\section*{Office hours: the initial dissociation rate of PbH with a spread of energies}

\textbf{Student.} A PbH site is an interfacial silicon dangling bond, the $P_b$ centre, passivated by hydrogen. If the dissociation energies scatter symmetrically about a mean $E_d$, why does the scatter not cancel out of the mean rate?

\textbf{Lecturer.} Because the rate is a convex function of the energy. Take the smallest model with any spread: half the sites have energy $E_d-s$ and half have $E_d+s$. The mean is $E_d$ and the standard deviation is $s$. Each site keeps its energy, dissociates by a first-order step, and is not repassivated, since the released hydrogen leaves into the vacuum. Both classes share a prefactor $k_0$ that does not depend on temperature. With $\beta=1/(k_BT)$ the two rate constants are
\begin{equation}
k_\mp=k_0\,e^{-\beta(E_d\mp s)} ,
\end{equation}
where the upper sign belongs to the weaker bond.

\textbf{Student.} And what do you call the initial mean rate?

\textbf{Lecturer.} The fraction of passivated sites lost per unit time, taken at $t=0$ when every site is passivated. If $N(t)$ sites are still passivated, it is $r=-\dot N/N$ at $t=0$. Each class then contributes in proportion to its number of sites:
\begin{equation}
r_1=\tfrac12(k_-+k_+)=k_0\,e^{-\beta E_d}\cosh x ,\qquad x=\beta s=\frac{s}{k_BT}.
\label{two}
\end{equation}
The factor $\cosh x$ exceeds 1 for every $x>0$. The weak half gains more rate than the strong half loses.

\textbf{Student.} Put in numbers for Si(111).

\textbf{Lecturer.} We take $E_d=$ 2.83 eV and $s=$ 0.08 eV at 550\,$^\circ$C, which is 823.15 K. Then $k_BT$ is 70.93 meV and $x$ is 1.128. The enhancement $\cosh x$ is 1.706. For an absolute rate I need a prefactor, and I assume $k_0=$ 10¹² s$^{-1}$. Without spread the rate would be 4.71 × 10⁻⁶ s$^{-1}$; with the two classes it is 8.04 × 10⁻⁶ s$^{-1}$. The assumed $k_0$ scales both rates and drops out of their ratio.

\textbf{Student.} Half the sites still have the higher energy. Shouldn't an Arrhenius plot return the mean, $E_d$?

\textbf{Lecturer.} Let the definition decide. The apparent activation energy is the negative slope of $\ln r$ against $\beta$, with a fresh, fully passivated sample at each temperature:
\begin{equation}
E_a=-\frac{d\ln r}{d\beta}.
\label{def}
\end{equation}
Applied to \eqref{two}, it gives
\begin{equation}
E_{a,1}=E_d-s\tanh x .
\label{ea1}
\end{equation}
To see what this averages, write the derivative out before simplifying:
\begin{equation}
E_{a,1}=\frac{k_-(E_d-s)+k_+(E_d+s)}{k_-+k_+}.
\end{equation}
Each energy is weighted by its share of the initial dissociation events, not by its share of the sites. The weak class holds half the sites but supplies the fraction $e^{x}/(2\cosh x)$ of the events, here 90.5 per cent. So the slope gives 2.765 eV, which lies 64.8 meV below the mean.

\textbf{Student.} The general statement I was given has no hyperbolic functions. It says
\begin{equation}
r_G=k_0\exp\!\left[-\frac{E_d}{k_BT}+\frac{s^2}{2(k_BT)^2}\right],\qquad
E_{a,G}=E_d-\frac{s^2}{k_BT}.
\label{gauss}
\end{equation}
Which of the two is right?

\textbf{Lecturer.} Each is right for its own distribution. Equation \eqref{gauss} belongs to a Gaussian of standard deviation $s$. Write the energy as $E=E_d+su$ with $u$ a standard normal variable. The average of the Boltzmann factor is
\begin{equation}
\frac{e^{-\beta E_d}}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-u^2/2-xu}\,du
=\frac{e^{-\beta E_d+x^2/2}}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-(u+x)^2/2}\,du
=e^{-\beta E_d+x^2/2}.
\label{square}
\end{equation}
Multiplying by $k_0$ gives $r_G$, and the definition \eqref{def} gives $E_{a,G}=E_d-s^2\beta$.

\textbf{Student.} Then how far apart are the two models here?

\textbf{Lecturer.} The Gaussian enhancement $e^{x^2/2}$ is 1.889, against 1.706 for two classes. The two-class rate is 0.903 of the Gaussian one. The Gaussian lowers the apparent energy by 90.2 meV, to 2.740 eV.

\textbf{Student.} Both distributions have the same mean and the same standard deviation. Where does the difference come from?

\textbf{Lecturer.} From the higher moments. Expand the logarithm of the two-class enhancement:
\begin{equation}
\ln\cosh x=\frac{x^2}{2}-\frac{x^4}{12}+\cdots
\label{series}
\end{equation}
The first term is the whole Gaussian exponent. So the two-class model has the coefficient $1/2$ of the general statement exactly, and departs from it at fourth order in $x$. You can also fix the sign of the departure for every $x>0$. Compare the power series
\begin{equation}
\cosh x=\sum_{m=0}^{\infty}\frac{x^{2m}}{(2m)!},\qquad
e^{x^2/2}=\sum_{m=0}^{\infty}\frac{x^{2m}}{2^m m!}.
\end{equation}
Since $(2m)!\ge 2^m m!$, no term on the left exceeds its partner on the right, and from $m=2$ on it is smaller. The two-class rate lies below the Gaussian rate.

\textbf{Student.} That is algebra. What happens to the sites?

\textbf{Lecturer.} Look at the energies weighted by dissociation events. Differentiating $E_a$ once more gives the variance of that weighted distribution:
\begin{equation}
-\frac{dE_a}{d\beta}=
\begin{cases}
s^2/\cosh^2x & \text{two classes},\\
s^2 & \text{Gaussian}.
\end{cases}
\label{var}
\end{equation}
In the two-class model, cooling concentrates the events in the weak class. The weighted spread shrinks, here to 46.9 meV, and $E_{a,1}$ cannot fall below $E_d-s$. In the Gaussian, the shifted square in \eqref{square} shows that the weighted distribution is again a Gaussian of width $s$, now centred at $E_d-s^2\beta$. Its tail supplies further weak sites as the centre moves down.

\textbf{Student.} Could I choose three or four classes cleverly and get \eqref{gauss} exactly, at all temperatures?

\textbf{Lecturer.} No finite list does it. Let $E_{\min}$ be the lowest energy in the list. The mean Boltzmann factor is at most $e^{-\beta E_{\min}}$, so the enhancement is at most $e^{\beta(E_d-E_{\min})}$. The Gaussian enhancement $e^{\beta^2s^2/2}$ passes that bound once $\beta s^2/2>E_d-E_{\min}$. What we can do is extend the two-class model so that it leads to the Gaussian exactly in a limit.

\textbf{Student.} How, without fitting weights by hand?

\textbf{Lecturer.} Let each site's energy carry $n$ independent offsets, each equal to $+s/\sqrt n$ or $-s/\sqrt n$ with equal probability. The variances add up to $s^2$ for every $n$. A site with $m$ positive offsets has
\begin{equation}
E_m=E_d+\frac{s(2m-n)}{\sqrt n},\qquad
w_m=\frac{1}{2^n}\binom nm ,\qquad m=0,\dots,n ,
\end{equation}
where $w_m$ is the fraction of such sites. There are $n+1$ classes, and $n=1$ is the model we began with. The offsets are independent, so the average of the product of their Boltzmann factors is the product of the averages:
\begin{equation}
r_n=k_0\,e^{-\beta E_d}\left[\cosh\frac{x}{\sqrt n}\right]^n,\qquad
E_{a,n}=E_d-s\sqrt n\,\tanh\frac{x}{\sqrt n}.
\label{rn}
\end{equation}
By \eqref{series} the logarithm of the enhancement is
\begin{equation}
n\ln\cosh\frac{x}{\sqrt n}=\frac{x^2}{2}-\frac{x^4}{12n}+\cdots ,
\end{equation}
which tends to $x^2/2$ as $n\to\infty$. Likewise $\sqrt n\tanh(x/\sqrt n)\to x$, so the energy tends to $E_d-sx=E_d-s^2/(k_BT)$. Both parts of \eqref{gauss} come out of the same limit.

\textbf{Student.} I want to see it converge at our temperature.

\textbf{Lecturer.} Here are the closed forms \eqref{rn}, evaluated with the same $E_d$, $s$ and $T$:

\begin{center}
\begin{tabular}{cccc}
$n$ & classes & enhancement & $E_d-E_a$ (meV)\\
\hline
1 & 2 & 1.706 & 64.82\\
2 & 3 & 1.783 & 74.97\\
4 & 5 & 1.831 & 81.74\\
8 & 9 & 1.859 & 85.73\\
$\infty$ & Gaussian & 1.889 & 90.23
\end{tabular}
\end{center}

The enhancement rises down the column towards the Gaussian value.

The two-class curve levels off at 1, while the curves for larger $n$ follow the straight Gaussian line further before they bend away below it. Plotted is the lowering of the apparent energy in units of the spread, $(E_d-E_a)/s$, against $x=s/(k_BT)$, with $n$ held fixed along each finite-$n$ curve. The vertical line marks our case, $x=$ 1.128, where the curves are already distinct.

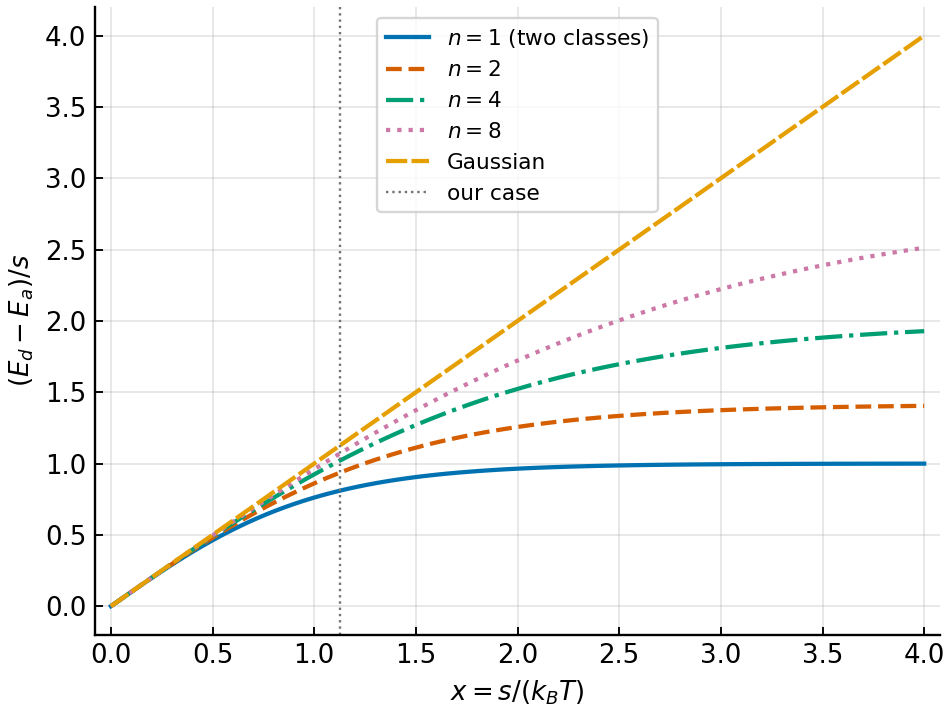

\textbf{Student.} Now a check on the general statement itself. If I put $E_{a,G}$ into $k_0e^{-\beta E_a}$, I get the exponent $-\beta E_d+x^2$, not $-\beta E_d+x^2/2$. Isn't that a contradiction?

\textbf{Lecturer.} It would be if the tangent to the Arrhenius plot met the axis $\beta=0$ at $\ln k_0$. It doesn't, because the plot is curved. Write the tangent as $\ln r=\ln A-\beta E_a$ and solve for the apparent prefactor:
\begin{equation}
A_G=r_G\,e^{\beta E_{a,G}}=k_0\,e^{-x^2/2}.
\label{pref}
\end{equation}
Here $A_G/k_0$ is 0.529. Combining $E_{a,G}$ with the true $k_0$ would overstate the rate by the factor 1.89. If you insist on keeping $k_0$, the single energy that reproduces the rate is $E_d-s^2/(2k_BT)$, with half the shift of the slope.

\textbf{Student.} In practice I would have two temperatures, not a derivative.

\textbf{Lecturer.} For the Gaussian that can be handled exactly, because $\ln r_G$ is quadratic in $\beta$. The line through two points $\beta_a$ and $\beta_b$ has the negative slope
\begin{equation}
-\frac{\ln r_G(\beta_b)-\ln r_G(\beta_a)}{\beta_b-\beta_a}
=E_d-\frac{s^2(\beta_a+\beta_b)}{2}.
\label{secant}
\end{equation}
It equals the apparent energy at the midpoint in $\beta$. For 530 and 570\,$^\circ$C the shift is 90.28 meV, compared with 90.23 meV at 550\,$^\circ$C.

\textbf{Student.} A Gaussian runs to minus infinity. You have included sites with negative dissociation energy, and they carry enormous rates.

\textbf{Lecturer.} Then cut them off and see what changes. Keep $E>0$ and renormalise the distribution. Let $\phi(z)=e^{-z^2/2}/\sqrt{2\pi}$ be the standard normal density and $\Phi(z)$ its integral from $-\infty$ to $z$. In \eqref{square} the lower limit becomes $u=-E_d/s$, and completing the square gives
\begin{equation}
r_+=r_G\,\frac{\Phi(z)}{\Phi(E_d/s)},\qquad
E_{a,+}=E_{a,G}+s\,\frac{\phi(z)}{\Phi(z)},\qquad
z=\frac{E_d-s^2\beta}{s}.
\label{cut}
\end{equation}
Both corrections vanish as $z$ grows. The condition for \eqref{gauss} is therefore that the shifted centre $E_d-s^2/(k_BT)$ lies many standard deviations above zero. For a narrow distribution, $s\ll E_d$, it is enough that $s^2/(k_BT)$ is well below $E_d$.

\textbf{Student.} And in our case?

\textbf{Lecturer.} The centre lies $z=$ 34.2 standard deviations above zero. The relative change of the rate and the ratio $\phi(z)/\Phi(z)$ are both below 10⁻¹². The negative energies play no part in the numbers I gave you.

\textbf{Student.} Last objection. Why keep saying ``initial''? First-order decay has a constant rate per remaining site.

\textbf{Lecturer.} Each class does, but the mixture does not, because the weak class empties first. In the two-class model the number of passivated sites is
\begin{equation}
N(t)=\frac{N(0)}{2}\left(e^{-k_-t}+e^{-k_+t}\right).
\end{equation}
Use $k_\mp=r_1(1\pm\tau)$ with $\tau=\tanh x$. The rate per remaining site is then
\begin{equation}
-\frac{\dot N}{N}=r_1\left[1-\tau\tanh(\tau r_1t)\right].
\label{later}
\end{equation}
It starts at $r_1$ and falls towards $r_1(1-\tau)=k_+$, the rate constant of the strong class. At $t=1/r_1$ it is down to 0.457 of its initial value. Equations \eqref{two} and \eqref{gauss} describe the start, before the populations have changed.

\textbf{Student.} So the two-class model gives me the mechanism and the second-order term, and the Gaussian fixes the rest?

\textbf{Lecturer.} Yes. Weak bonds supply more than their share of the first events, which raises the mean rate and lowers the slope. The variance sets the leading size of both effects. With a Gaussian, that leading term is the complete answer: $s^2/[2(k_BT)^2]$ in the exponent and $-s^2/(k_BT)$ in the apparent energy.